# Capture at an oxide precipitate: interface reaction in series with diffusion

A dissolved metal atom is gettered in two steps: it diffuses to a precipitate and then crosses the interface. For a spherical sink of radius $r_0$, one surface site and two links contain both steps and give the capture coefficient in closed form.

## Premises and conventions

The model system is copper dissolved in silicon at 400 °C, with spherical oxide precipitates as sinks. Its transport and interface parameters are assumed, so the numerical results belong to the model.

- $C$ is the dissolved concentration and $C_\mathrm{eq}$ the value at which the interface exchanges no net copper. The excess is $u=C-C_\mathrm{eq}$.
- Copper diffuses with a constant coefficient $D$, without drift in an electric field.
- The net flux into the precipitate is $k_s u_0$, where $u_0$ is the excess at the surface and $k_s$ is the surface reaction velocity.
- The radius stays fixed during capture, and the excess far from the sink is $u_\infty$.
- The current $J$, in atoms per time, is positive into the sink. The capture coefficient is $K=J/u_\infty$, a volume per time.

## The smallest model: one site, two links

The single unknown is $u_0$. One link joins the surface site to the distant silicon, the other joins it to the precipitate.

**Diffusion link.** In steady state the same current crosses every sphere around the sink:

$$J=4\pi r^2D\,\frac{du}{dr}.$$

Dividing by $4\pi r^2D$ and integrating from $r_0$ to infinity gives

$$u_\infty-u_0=\frac{J}{4\pi D r_0},\qquad g_D=\frac{J}{u_\infty-u_0}=4\pi Dr_0 .$$

**Reaction link.** The surface area times the flux is $J=4\pi r_0^2k_su_0$, so this link has the conductance $g_s=4\pi r_0^2k_s$.

**Balance at the site.** What arrives by diffusion leaves by reaction:

$$g_D(u_\infty-u_0)=g_su_0\quad\Rightarrow\quad u_0=\frac{g_D}{g_D+g_s}\,u_\infty .$$

The capture coefficient is therefore that of two conductances in series:

$$K=\frac{g_Dg_s}{g_D+g_s}=\frac{4\pi Dr_0}{1+D/(k_sr_0)} .$$

## Where control changes hands

Define the crossover radius $r_*=D/k_s$ and the ratio $x=r_0/r_*=g_s/g_D$. Then

$$\frac{u_0}{u_\infty}=\frac{1}{1+x},\qquad n=\frac{d\ln K}{d\ln r_0}=1+\frac{1}{1+x}.$$

- For $x\to0$ the surface excess approaches $u_\infty$ and $K\to4\pi k_sr_0^2$. This is reaction control, with $n\to2$.
- For $x\to\infty$ the surface excess approaches zero and $K\to4\pi Dr_0$. This is diffusion control, with $n\to1$.
- At $x=1$ the two conductances are equal. $K$ is half of either limiting expression, and $n=3/2$.

The passage from reaction control to diffusion control appears when $K$, in units of $4\pi Dr_*$, is plotted against $x$ with $D$ and $k_s$ held fixed. The series result follows the lower of the two limiting expressions on either side of the crossover. Around $x=1$, where the limits intersect, it bends smoothly from one slope to the other and stays below both.

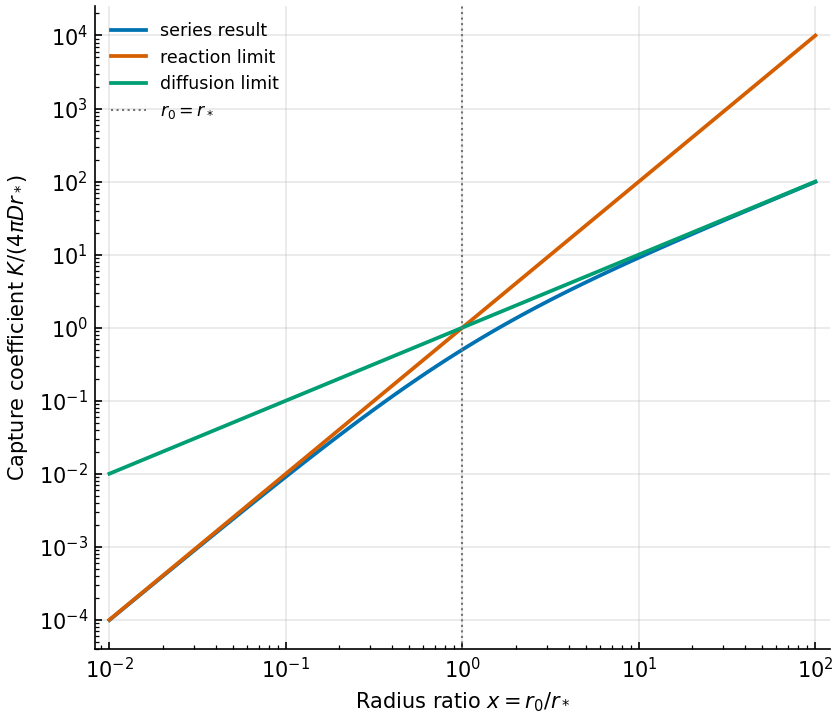

## Numbers for the model

A hopping picture supplies $k_s$. Let lattice planes lie a distance $a$ apart, and let an atom jump to a given neighbouring plane at rate $\Gamma$. The net flux between planes is $\Gamma a$ times their concentration difference, hence $D=\Gamma a^2$. Let the jump into the oxide have the same prefactor but a barrier higher by $E_b$. A locally flat surface then captures the flux $a\Gamma e^{-E_b/k_BT}C$. A constant return flux balances it at $C_\mathrm{eq}$, which leaves the net flux $k_su_0$ with

$$k_s=\frac{D}{a}\,e^{-E_b/k_BT},\qquad r_*=a\,e^{E_b/k_BT}.$$

In this picture $D$ cancels from the crossover radius.

The assumed values are $D$ = 10⁻⁵ cm²/s, $a$ = 0.25 nm and $E_b$ = 0.3 eV. They give $k_s$ = 2.27 cm/s and $r_*$ = 44.1 nm. The table applies the closed form to three chosen radii and to the crossover radius.

| $r_0$ (nm) | $x$ | $u_0/u_\infty$ | $K$ (cm³/s) | $n$ |
|---|---|---|---|---|
| 5 | 0.113 | 0.898 | 6.40 × 10⁻¹² | 1.90 |
| 20 | 0.454 | 0.688 | 7.85 × 10⁻¹¹ | 1.69 |
| 44.1 | 1 | 1/2 | 2.77 × 10⁻¹⁰ | 3/2 |
| 200 | 4.54 | 0.181 | 2.06 × 10⁻⁹ | 1.18 |

## Comparison with the full concentration field

The general problem has an unknown excess at every radius. Its steady diffusion equation and boundary conditions are

$$\frac{1}{r^2}\frac{d}{dr}\left(r^2\frac{du}{dr}\right)=0,\qquad D\,u'(r_0)=k_su(r_0),\qquad u(\infty)=u_\infty .$$

The first equation and the distant condition give $u=u_\infty-A/r$. The surface condition becomes $DA/r_0^2=k_s(u_\infty-A/r_0)$, so

$$u(r)=u_\infty\left[1-\frac{r_0}{r}\,\frac{x}{1+x}\right].$$

The current $4\pi r^2Du'=4\pi DA$ reproduces the one-site $K$ for every $x$.

A second site shows why the reduction loses nothing. Place it at $r=2r_0$, with excess $u_1$. The links from $r_0$ to $2r_0$ and from $2r_0$ to infinity both have conductance $g=8\pi Dr_0$. The two balances are

$$\begin{pmatrix}g+g_s&-g\\-g&2g\end{pmatrix}\begin{pmatrix}u_0\\u_1\end{pmatrix}=\begin{pmatrix}0\\g\,u_\infty\end{pmatrix}.$$

The determinant is $g(g+2g_s)$, and the solution is

$$u_0=\frac{g}{g+2g_s}u_\infty,\qquad u_1=\frac{g+g_s}{g+2g_s}u_\infty .$$

Thus $K=g_su_0/u_\infty=gg_s/(g+2g_s)$. Since $g=2g_D$, this is again $g_Dg_s/(g_D+g_s)$. The value $u_1$ also equals the continuous field at $2r_0$. The extra site resolves the profile but leaves the capture coefficient unchanged.

## From capture coefficient to gettering time

Let $N$ identical precipitates per volume draw on a common excess $u$ that is level between them. With no other source or sink,

$$\frac{du}{dt}=-NKu,\qquad \tau=\frac{1}{NK}.$$

For an assumed density $N$ = 10⁹ cm⁻³ and $r_0$ = 20 nm, the model gives $\tau$ = 12.7 s. Leaving out the interface reaction would give 3.98 s, which is too short by the factor $1+r_*/r_0$ = 3.20.

The time-dependent diffusion equation tests the assumption of a level excess. Give each precipitate a sealed spherical cell of radius $R$, with $4\pi R^3/3=1/N$. With $y=r/R$, a mode that has no flux at $y=1$ is

$$w(y)=\frac{q\cos[q(1-y)]-\sin[q(1-y)]}{y},$$

and it decays at the rate $Dq^2/R^2$. The surface condition $w'(y_0)=(R/r_*)\,w(y_0)$ at $y_0=r_0/R$ fixes $q$. Its smallest positive root gives a rate of 0.07861 s⁻¹, against $NK$ = 0.07847 s⁻¹. The two agree within 1 percent for these parameters.

## Consequence for precipitate size

At a fixed total precipitate volume, $N\propto r_0^{-3}$, and the gettering rate follows

$$NK\propto\frac{1}{r_0(1+r_0/r_*)} .$$

Halving the radius while keeping the oxide volume fixed multiplies the rate by 2 in the reaction limit and by 4 in the diffusion limit. Between these limits the factor is

$$\frac{4(1+x)}{2+x},$$

where $x$ refers to the original radius. Starting from $r_0$ = 20 nm, the model's gettering rate rises by a factor of 2.37.